# Mass scaling of turbomolecular compression

## Result

The zero-flow compression $K_0$ of a turbomolecular pump for one gas is the ratio of its outlet to its inlet partial pressure in a steady state with no net flow of that gas through the pump. Let $M$ be the mass of one molecule, $T$ the temperature and $f$ the rotor frequency in revolutions per unit time. The thermal speed is taken as the most probable speed, $v=\sqrt{2k_{\mathrm B}T/M}$.

When $\ln K_0$ is linear in blade speed over thermal speed,

$$\ln K_0=\frac{\Lambda f}{v}=\Lambda f\sqrt{\frac{M}{2k_{\mathrm B}T}}, \tag{1}$$

where the length $\Lambda$ is fixed by the blade geometry. Two gases $a$ and $b$ in the same pump, at equal temperature and rotor frequency, then obey

$$\frac{\ln K_{0,a}}{\ln K_{0,b}}=\sqrt{\frac{M_a}{M_b}},\qquad\text{or}\qquad K_{0,a}=K_{0,b}^{\sqrt{M_a/M_b}}. \tag{2}$$

The compression for hydrogen is the nitrogen value raised to the power 0.27, and that for helium leak-test gas is the nitrogen value raised to the power 0.38. The range of validity is given by premises 1 to 5 of the solution.

## Problem

A chamber for chip making is tested for leaks with the process gas helium. The leak detector contains a model turbomolecular pump in a counterflow arrangement. Gas from the chamber enters the foreline, which joins the pump outlet to a backing pump. A mass spectrometer sits in a closed volume on the pump inlet, and this volume contains no source or sink of gas. The pump reading and the operating conditions are made up for the exercise.

| Quantity | Value |
|---|---|
| Temperature $T$ | 300 K |
| Rotor frequency $f$ | 1000 s⁻¹ |
| Zero-flow compression for nitrogen at this $T$ and $f$ | 1.0 × 10⁸ |
| Molecular mass of N₂ | 28.01 amu |
| Atomic mass of He | 4.003 amu |
| Molecular mass of H₂ | 2.016 amu |
| Helium throughput $Q$ of the leak, at temperature $T$ | 10⁻⁹ Pa m³/s |
| Speed $S_{\mathrm b}$ of the backing pump for helium | 0.001 m³/s |
| Nitrogen partial pressure in the foreline | 0.1 Pa |

**(a)** Derive equations (1) and (2), and predict the zero-flow compressions for helium and hydrogen.

**(b)** Find the steady partial pressures of helium and nitrogen at the spectrometer, and the factor by which the pump raises the helium-to-nitrogen ratio above its foreline value.

**(c)** Find the rotor frequency that raises the helium pressure at the spectrometer by a factor $G$ = 10, and the accompanying rise of the nitrogen pressure. Find also the change of the helium pressure when the original frequency increases by 1 %.

**(d)** Repeat the helium prediction without the linear premise, for an assumed pump of $N$ = 20 identical blade rows with an assumed mean radius $r$ = 50 mm. Assume that a molecule passes a row with one probability if its tangential velocity relative to the row points along the gas drift, and with another if it points against it.

**Answers.** (a) The compressions are 1060 for helium and 140 for hydrogen. (b) The pressures are 9.46 × 10⁻¹⁰ Pa of helium and 1.00 × 10⁻⁹ Pa of nitrogen, and the ratio rises by a factor of 9.46 × 10⁴. (c) The frequency is 669 s⁻¹, at which the nitrogen pressure is 442 times as high; the small frequency increase lowers the helium pressure by 6.7 %. (d) The model gives a helium compression of 2040.

## Solution

### Premises

1. The flow is free-molecular. Molecules do not collide with one another, so each gas of a mixture is treated separately.
2. Each blade row is an unbounded plane cascade of thin, flat, parallel and equally spaced blades, at rest or in uniform motion along its own plane. Flows are counted through an area $A$, which is the same on the two faces.
3. A molecule that strikes a blade is re-emitted with the cosine distribution of directions, whatever its species and its incoming velocity.
4. Each face of row $i$ receives a Maxwellian gas at temperature $T$, with the number density of the gap in front of that face. On both faces the gas drifts tangentially relative to the row with the same velocity, of magnitude $u_i=2\pi f r_i$, where $r_i$ is the mean blade radius. For a rotor row this is gas at rest in the housing, and for a stator row it is gas moving with the rotor.
5. The logarithm of the compression is kept to first order in the speed ratios $s_i=u_i/v$.

### Compression of one row

Work in the rest frame of a row and drop its index. Let $z$ run along the pump axis from the inlet face 1 to the outlet face 2, let $x$ point along the gas drift, and let $y$ run along the span of the blades. Write the molecular velocity as $v\boldsymbol\xi$. By premise 4 the normalised distribution of $\boldsymbol\xi$ is

$$\pi^{-3/2}\exp\left[-(\xi_x-s)^2-\xi_y^2-\xi_z^2\right].$$

At number density $n_1$, the number of molecules that reach face 1 per unit time is

$$n_1Av\,\frac{1}{\sqrt\pi}\int_0^\infty \xi_z\,e^{-\xi_z^2}\,d\xi_z=\frac{n_1Av}{2\sqrt\pi}.$$

This rate does not contain $s$, because the integral over $\xi_x$ is unchanged by the shift.

Let $P(\boldsymbol\xi)$ be the probability, averaged over the point of entry, that a molecule entering face 1 leaves through face 2. By premises 1 and 2 its path between wall strikes is straight, and by premise 3 each new direction is drawn from the same cosine law. Hence $P$ is fixed by the direction of $\boldsymbol\xi$ and the blade geometry, and is independent of $M$, $T$ and $u$. Averaging $P$ over the incident flux gives the transmission probability from face 1 to face 2:

$$W(s)=\frac{2}{\pi}\int_{\xi_z>0}P(\boldsymbol\xi)\,\xi_z\,e^{-(\xi_x-s)^2-\xi_y^2-\xi_z^2}\,d^3\xi. \tag{3}$$

A half turn about the $y$ axis through the centre of a blade maps the cascade onto itself, exchanges its faces and reverses the drift. The transmission probability from face 2 to face 1 is therefore $W(-s)$. The net number of molecules carried toward the outlet per unit time is

$$\Phi=\frac{Av}{2\sqrt\pi}\left[n_1W(s)-n_2W(-s)\right].$$

Setting $\Phi=0$ and using $p=nk_{\mathrm B}T$ on both sides gives the compression of the row,

$$k=\frac{p_2}{p_1}=\frac{W(s)}{W(-s)}. \tag{4}$$

### Compression of the pump

In a steady state the same net flow crosses every row, so zero flow through the pump means zero flow through each row. The outlet pressure of one row is the inlet pressure of the next. The row compressions thus multiply, and their logarithms add:

$$\ln K_0=\sum_{i=1}^{N}\ln\frac{W_i(s_i)}{W_i(-s_i)},\qquad s_i=2\pi r_if\sqrt{\frac{M}{2k_{\mathrm B}T}}. \tag{5}$$

For a given pump, $K_0$ is consequently a function of the single combination $f\sqrt{M/T}$. This statement rests on premises 1 to 4.

### The linear law

Expanding the square in the exponent of equation (3) gives

$$W(s)=W(0)\,e^{-s^2}\left\langle e^{2s\xi_x}\right\rangle,$$

where the brackets denote the average over the molecules transmitted at $s=0$, taken with a weight proportional to $P\,\xi_z\,e^{-\xi^2}$. Since $0\le P\le1$, the Gaussian factor keeps this average finite for every $s$. Its logarithm has the cumulant expansion

$$\ln\left\langle e^{2s\xi_x}\right\rangle=2\kappa_1s+2\kappa_2s^2+\frac43\kappa_3s^3+\dots,$$

with $\kappa_1=\langle\xi_x\rangle$, $\kappa_2=\langle(\xi_x-\kappa_1)^2\rangle$ and $\kappa_3=\langle(\xi_x-\kappa_1)^3\rangle$. These are pure numbers set by the geometry. In the logarithm of equation (4) all terms even in $s$ cancel and the odd terms double:

$$\ln k=4\kappa_1s+\frac83\kappa_3s^3+O(s^5). \tag{6}$$

At small $s$ a row compresses toward the outlet when $\kappa_1>0$, that is, when the molecules it transmits at $s=0$ enter, on average, moving along $+x$. The blades are taken to be inclined in this sense.

Premise 5 retains the first term of equation (6). Inserting it in equation (5) gives

$$\ln K_0=\sum_{i=1}^N4\kappa_{1,i}\,\frac{2\pi r_if}{v}=\frac{\Lambda f}{v},\qquad \Lambda=8\pi\sum_{i=1}^N\kappa_{1,i}\,r_i,$$

which is equation (1). The length $\Lambda$ contains no property of the gas. When equation (1) for gas $a$ is divided by equation (1) for gas $b$ at the same $f$ and $T$, the factors $\Lambda$, $f$ and $2k_{\mathrm B}T$ cancel, and equation (2) follows.

### (a) Helium and hydrogen from the nitrogen reading

The thermal energy is $k_{\mathrm B}T$ = 4.142 × 10⁻²¹ J and the mass of a nitrogen molecule is 4.651 × 10⁻²⁶ kg, so its thermal speed is 422.0 m/s. The reading then fixes the length of the pump:

$\Lambda=v\ln K_0/f$ = (422.0 m/s) × 18.42 / (1000 s⁻¹) = 7.774 m.

For helium, equation (1) gives

$\ln K_{0,\mathrm{He}}$ = (7.774 m) × (1000 s⁻¹) / (1116 m/s) = 6.964.

The same step for hydrogen completes the table.

| Gas | $v$ (m/s) | $\sqrt{M/M_{\mathrm{N_2}}}$ | $\ln K_0$ | $K_0$ |
|---|---|---|---|---|
| N₂ | 422 | 1 | 18.4 | 1.00 × 10⁸ |
| He | 1120 | 0.378 | 6.96 | 1060 |
| H₂ | 1570 | 0.268 | 4.94 | 140 |

By equation (2), a factor of 2 in the nitrogen reading changes the helium prediction by a factor of 1.30 and the hydrogen prediction by a factor of 1.20.

### (b) Pressures at the spectrometer

The spectrometer volume has no source or sink, so in the steady state the net flow of each gas through the turbomolecular pump vanishes. Each inlet pressure is then the foreline pressure divided by the $K_0$ of that gas. All helium from the leak leaves through the backing pump, which sets its foreline pressure:

$p_{\mathrm{He,fore}}=Q/S_{\mathrm b}$ = (1.0 × 10⁻⁹ Pa m³/s) / (0.001 m³/s) = 1.0 × 10⁻⁶ Pa.

The pressures at the spectrometer are

$p_{\mathrm{He,in}}$ = (1.0 × 10⁻⁶ Pa) / (1060) = 9.46 × 10⁻¹⁰ Pa,

$p_{\mathrm{N_2,in}}$ = (0.1 Pa) / (1.0 × 10⁸) = 1.00 × 10⁻⁹ Pa.

The helium-to-nitrogen ratio is 1.0 × 10⁻⁵ in the foreline and 0.946 at the spectrometer. The enrichment factor is the quotient of these ratios,

$$E=\frac{K_{0,\mathrm{N_2}}}{K_{0,\mathrm{He}}}=K_{0,\mathrm{N_2}}^{\,1-\sqrt{M_{\mathrm{He}}/M_{\mathrm{N_2}}}}, \tag{7}$$

and equals 9.46 × 10⁴.

### (c) Changing the rotor frequency

At fixed temperature, equation (1) gives $\ln K_0(f')=(f'/f)\ln K_0(f)$. The foreline pressures stay fixed, so the helium pressure at the spectrometer rises by the factor $G$ when $\ln K_{0,\mathrm{He}}$ falls by $\ln G$. This requires

$$f'=f\left(1-\frac{\ln G}{\ln K_{0,\mathrm{He}}(f)}\right),$$

so that $f'$ = (1000 s⁻¹) × (1 − 2.303/6.964) = 669 s⁻¹.

Equation (2) holds at both frequencies. The logarithm of the nitrogen compression therefore falls by $\sqrt{M_{\mathrm{N_2}}/M_{\mathrm{He}}}\,\ln G$, and the nitrogen pressure rises by the factor $G^{\sqrt{M_{\mathrm{N_2}}/M_{\mathrm{He}}}}$ = 442. The spectrometer now sees 9.46 × 10⁻⁹ Pa of helium and 4.42 × 10⁻⁷ Pa of nitrogen, and the enrichment falls to 2140.

A fractional increase $\delta$ of the original frequency multiplies the helium pressure by $\exp(-\delta\ln K_{0,\mathrm{He}})$. For $\delta$ = 1 % the pressure drops by 6.7 %.

### (d) A row model without the linear premise

Let $P=P_+$ for $\xi_x>0$ and $P=P_-$ for $\xi_x<0$, and define the asymmetry $b=(P_+-P_-)/(P_++P_-)$. In equation (3) the fraction of the incident flux with $\xi_x>0$ is $(1+\operatorname{erf}s)/2$, so

$$W(s)=\frac{P_++P_-}{2}\,(1+b\operatorname{erf}s).$$

For $N$ identical rows, equation (5) becomes

$$\ln K_0=N\ln\frac{1+b\operatorname{erf}s}{1-b\operatorname{erf}s}=2N\operatorname{artanh}(b\operatorname{erf}s). \tag{8}$$

The moments of this model are $\langle\xi_x\rangle=\langle\xi_x^3\rangle=b/\sqrt\pi$ and $\langle\xi_x^2\rangle=1/2$. They give $\kappa_3=-b/(2\sqrt\pi)+2b^3/\pi^{3/2}$, and equation (6) takes the form

$$\ln k=\frac{4b}{\sqrt\pi}\,s\left[1-\frac13\left(1-\frac{4b^2}{\pi}\right)s^2+O(s^4)\right]. \tag{9}$$

The bracket tends to 1 as the rotor slows, and the model then returns to equation (2).

At the given frequency the blade speed is $u=2\pi rf$ = 314 m/s. The speed ratios are 0.744 for nitrogen and 0.281 for helium. Solving equation (8) for the asymmetry that reproduces the nitrogen reading gives

$$b=\frac{\tanh\left[\ln K_{0,\mathrm{N_2}}/(2N)\right]}{\operatorname{erf}s_{\mathrm{N_2}}},$$

or $b$ = 0.608. With this value, equation (8) yields $\ln K_{0,\mathrm{He}}$ = 7.62 and $K_{0,\mathrm{He}}$ = 2040. The ratio of the helium and nitrogen logarithms is 0.414 in this model, against 0.378 from equation (2).

The model's helium compression is thus 1.9 times the linear prediction, and its helium pressure at the spectrometer is 4.91 × 10⁻¹⁰ Pa. The direction of this difference agrees with the cubic term of equation (9). Since $b<\sqrt\pi/2$, that term reduces $\ln k/s$, and it does so more for nitrogen, which has the larger speed ratio.

Equation (5) also supplies a prediction that needs neither premise 5 nor a model for $P$. Equal values of $f\sqrt{M}$ at the same temperature give equal compressions, so

$$K_{0,\mathrm{He}}(f)=K_{0,\mathrm{N_2}}\!\left(f\sqrt{M_{\mathrm{He}}/M_{\mathrm{N_2}}}\right).$$

Under premises 1 to 4, the helium compression at 1000 s⁻¹ equals the nitrogen compression of the same pump at 378 s⁻¹.

The rotor frequency $f$ is varied in the plot, which compares the compressions from the linear law (1) and the row model (8) at $T$ = 300 K, with $\Lambda$ = 7.774 m, $N$ = 20, $r$ = 50 mm and $b$ = 0.608 held fixed. Both are fitted to the nitrogen reading, so the nitrogen curves meet at 1000 s⁻¹, where the row model lies above the linear law for helium by a factor of 1.9. The horizontal line shows the mass scaling: the row model reaches the same compression of 2040 at 378 s⁻¹ for nitrogen and at 1000 s⁻¹ for helium.

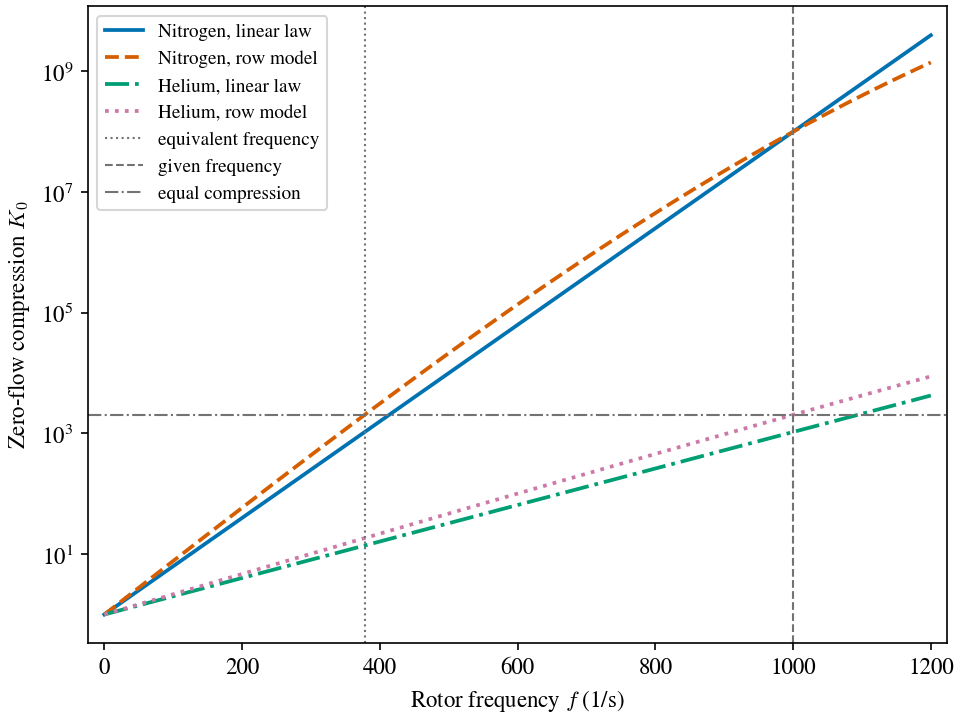

